Inferring the diamond height scale of a conditioning disc from plunge readings

A rigid conditioning disc is lowered, without tilting, onto a flat pad. The diamonds of its CVD coating protrude by different heights, so they reach the pad one after another. The task is to infer the scale of these heights, and the position of first touch, from the disc travel at which successive diamonds engage.

PROBLEM

A diamond counts as engaged once its tip reaches the plane of the undeformed pad surface. That plane stays fixed while tips enter the pad. Each disc carries N diamonds, with N at least 20. Their protrusions h above a common plane are independent and exponentially distributed: the probability that h exceeds x is exp(−x/s) for x ≥ 0. The scale s is the same for all discs and is unknown.

Travel is counted downward from a fixed parked position. The contact counter starts at two engaged diamonds, so first touch is not recorded. For 25 independent discs, the travel at which the n-th diamond engages was averaged over the discs. The averages Z_n below were made for this exercise and are rounded to 0.01 µm; apart from rounding, the readings are taken as free of instrument error.

n = 2: 4.38 µm
n = 3: 4.99 µm
n = 4: 5.26 µm
n = 5: 5.55 µm
n = 6: 5.70 µm
n = 7: 5.89 µm
n = 8: 6.05 µm
n = 9: 6.15 µm
n = 10: 6.27 µm

Find s, the mean travel B at first touch for these discs, and the mean plunge past first touch that engages 20 diamonds. Derive the error of each.

STEP 1: THE LAW OF THE GAPS

Order the protrusions of one disc as h_1 > h_2 > ... > h_N. Their joint density is

N! s^(−N) exp[−(h_1 + ... + h_N)/s].

Define the gaps g_j = h_j − h_(j+1) for j < N, and g_N = h_N. Then h_i = g_i + g_(i+1) + ... + g_N. This change of variables has determinant 1. The gap g_j occurs in each of h_1 to h_j, so the sum of all heights equals the sum of j g_j. Since N! is the product of all j from 1 to N, the density becomes the product over j of

(j/s) exp(−j g_j/s).

The gaps are therefore independent and exponential, with mean s/j and variance s²/j². The number N has dropped out of the law for each gap.

The plunge from first touch to the n-th engagement is D_n = h_1 − h_n = g_1 + ... + g_(n−1). Its mean and variance are

E[D_n] = s (1 + 1/2 + ... + 1/(n−1)),
Var[D_n] = s² (1 + 1/2² + ... + 1/(n−1)²).

STEP 2: THE ESTIMATE OF s

Let m = 10 be the last recorded engagement and K = 25 the number of discs. Before rounding, the difference Z_(j+1) − Z_j is the average of g_j over the discs. The unknown first-touch position cancels from it.

Leaving out terms without s, the logarithm of the likelihood of the gaps j = 2 to m−1 is

−K(m−2) ln s − (K/s) Σ j (Z_(j+1) − Z_j).

Setting its derivative with respect to s to zero gives the maximum-likelihood estimate

ŝ = [1/(m−2)] Σ j (Z_(j+1) − Z_j), with j from 2 to m−1.

It is the plain average of the scaled gaps, each of which has expectation s. In µm, the scaled gaps are

j = 2: 1.22
j = 3: 0.81
j = 4: 1.16
j = 5: 0.75
j = 6: 1.14
j = 7: 1.12
j = 8: 0.80
j = 9: 1.08

Their average is ŝ = 1.01 µm.

STEP 3: HOW ERRORS REACH ŝ

Two errors enter: the scatter from disc to disc, and rounding.

Scatter. Each scaled gap j g_j of a single disc has variance s². The estimate averages K(m−2) independent values of this kind, so

Var[ŝ] = s²/[K(m−2)].

With ŝ in place of s, the standard error is 0.0714 µm.

Rounding. Collecting the factors of each reading gives

ŝ = [(m−1) Z_m − 2 Z_2 − Z_3 − ... − Z_(m−1)]/(m−2).

Let q be the rounding step. Each reading is off by at most q/2. The worst case has every error pushing ŝ the same way, so the magnitudes of the factors add:

|δŝ| ≤ (q/2) [(m−1) + 2 + (m−3)]/(m−2) = q (m−1)/(m−2).

This bound is 0.0112 µm, smaller than the standard error from scatter.

The factors of the readings sum to zero, so a common zero shift leaves ŝ unchanged. A gain error that multiplies all readings by 1 + ε multiplies ŝ by 1 + ε as well, however many discs are averaged.

STEP 4: THE MISSING FIRST TOUCH

The mean first-touch travel of these discs is B = Z_2 minus their average g_1. That average was not recorded, but its expectation is s. Hence the estimate

B̂ = Z_2 − ŝ = 3.37 µm.

Before rounding, its error B̂ − B is the average of g_1 minus ŝ. These two terms are independent, because ŝ uses the gaps from j = 2 onward. They have the same expectation, and their variances add:

Var[B̂ − B] = s²/K + s²/[K(m−2)] = s² (m−1)/[K(m−2)].

The standard error is 0.214 µm. Its larger part comes from the unrecorded first gap. Collecting the factors of the readings as before bounds the rounding error of B̂ by q(3m−4)/[2(m−2)] = 0.0163 µm.

The readings Z_n are compared with the gap-law line B̂ + ŝ (1 + 1/2 + ... + 1/(n−1)), plotted against the sum in brackets, with ŝ = 1.01 µm and B̂ = 3.37 µm held fixed. The line passes through Z_2 by construction, and the later readings follow it closely but lie slightly above it. Where the sum is zero, the line gives the unrecorded first touch, B̂.

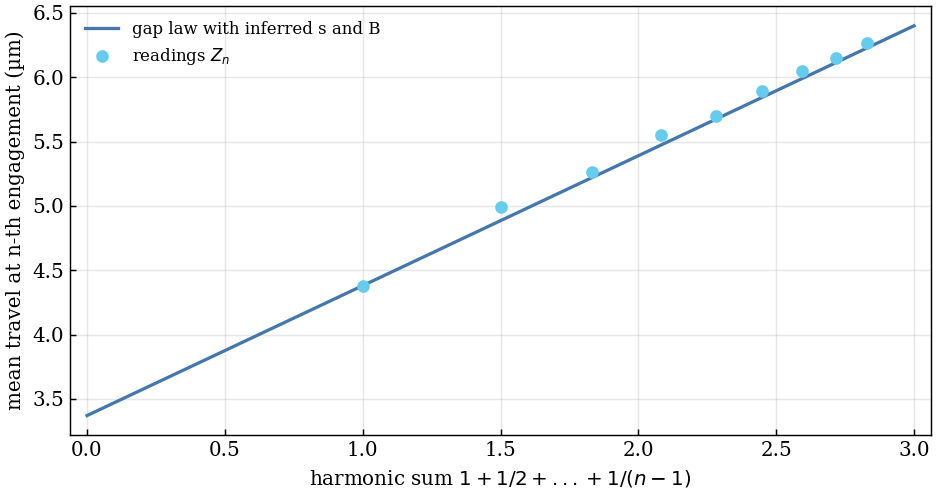

STEP 5: A CROSS-CHECK FROM TWO READINGS

The first and last readings alone also yield s. Write L for the sum of 1/j and A for the sum of 1/j², both from j = 2 to m−1. Then

s_e = (Z_m − Z_2)/L = 1.03 µm,
Var[s_e] = s² A/(K L²).

By the Cauchy–Schwarz inequality, L² ≤ (m−2)A, so the scatter variance of s_e is at least that of ŝ. Its standard error is 0.0811 µm.

Both estimates use the same discs, so their errors are correlated. The covariance is the sum over j of (1/L) × (j/(m−2)) × s²/(K j²), which equals s²/[K(m−2)], the variance of ŝ. Consequently

Var[s_e − ŝ] = Var[s_e] − Var[ŝ].

The expected standard deviation of the difference is 0.0385 µm. The observed difference, 0.0234 µm, is smaller, so this check gives no sign of a conflict with the gap law.

STEP 6: THE PLUNGE FOR 20 DIAMONDS

Let H be the sum 1 + 1/2 + ... + 1/(n−1) for n = 20; its value is 3.55. The inferred mean plunge past first touch is

ŝH = 3.58 µm.

Since H is a fixed number, the standard error of this mean is H times that of ŝ, or 0.253 µm. The rounding bound is multiplied by H too, giving 0.0399 µm.

A single new disc also has its own scatter. Its gaps are independent of the data, so the variance of its plunge about the prediction is

s² [1 + 1/2² + ... + 1/(n−1)²] + H² Var[ŝ].

The corresponding standard deviation is 1.30 µm. Averaging more discs reduces the second term and leaves the first unchanged.

RESULT

The data give s = 1.01 ± 0.0714 µm and B = 3.37 ± 0.214 µm, where ± denotes one standard error from scatter. A nominal coating scale of 1 µm lies within one standard error of the inferred s.

The relative scatter error of ŝ is 1/√[K(m−2)]. To bring it down to 0.03 with the same recorded engagements, K must be at least 1/[0.03² (m−2)], which requires 139 discs.